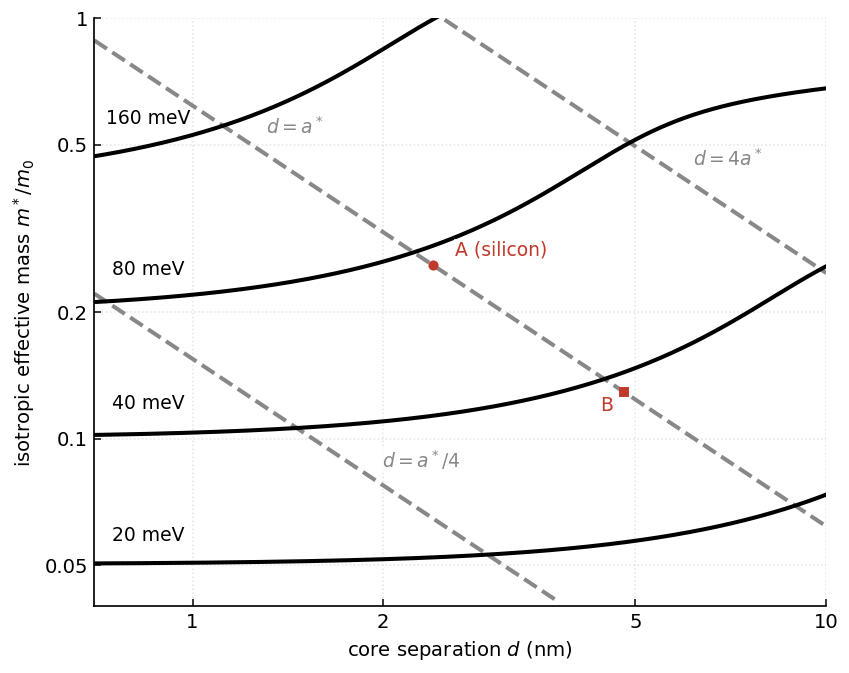

Two identical donors in a semiconductor share a single electron. Each solid curve joins the combinations of core separation $d$ and effective mass $m^*$ for which lifting that electron to the conduction-band edge, with the cores held fixed, costs the energy written on the curve. The levels were computed for point-like donors, one isotropic mass and a dielectric constant $\epsilon=11.7$ throughout.

Follow the dashed line $d=a^*$ downwards. Between one solid curve and the next, the separation doubles, the mass halves, and so does the binding energy. The other dashed lines show the same pattern.

The Schrödinger equation explains why. Kinetic energy varies as $1/(m^*\ell^2)$, where $\ell$ is the size of the system, and Coulomb energy as $1/(\epsilon\ell)$. Double every length and halve the mass: the kinetic energy changes by $2/4=1/2$, the Coulomb energy also by $1/2$. The electron cloud keeps its shape, and every level is halved. At fixed $\epsilon$, therefore,

$$E_b=m^*\,G(m^*d),$$

with a single function $G$ for all masses. Each dashed line keeps $m^*d$ constant, because the effective Bohr radius $a^*=4\pi\epsilon_0\epsilon\hbar^2/(m^*e^2)$ varies as $1/m^*$.

Both changes are needed. From A, go straight down to the height of B. You stop above the 40 meV curve, with more than half of A's binding left: the cloud has grown but the cores have not moved apart, so they are closer together on its scale.

**Use it.** A pair in a material with the same $\epsilon$ has $d=20$ nm and $m^*=0.13\,m_0$, beyond the right edge of the graph. Halve the distance and double the mass to bring it back to the edge. Read the binding there, then halve it.

For real phosphorus donors in silicon, the scaling is only approximate. Close to each core the potential departs from the Coulomb form over a fixed, atomic distance, which does not stretch with the cloud.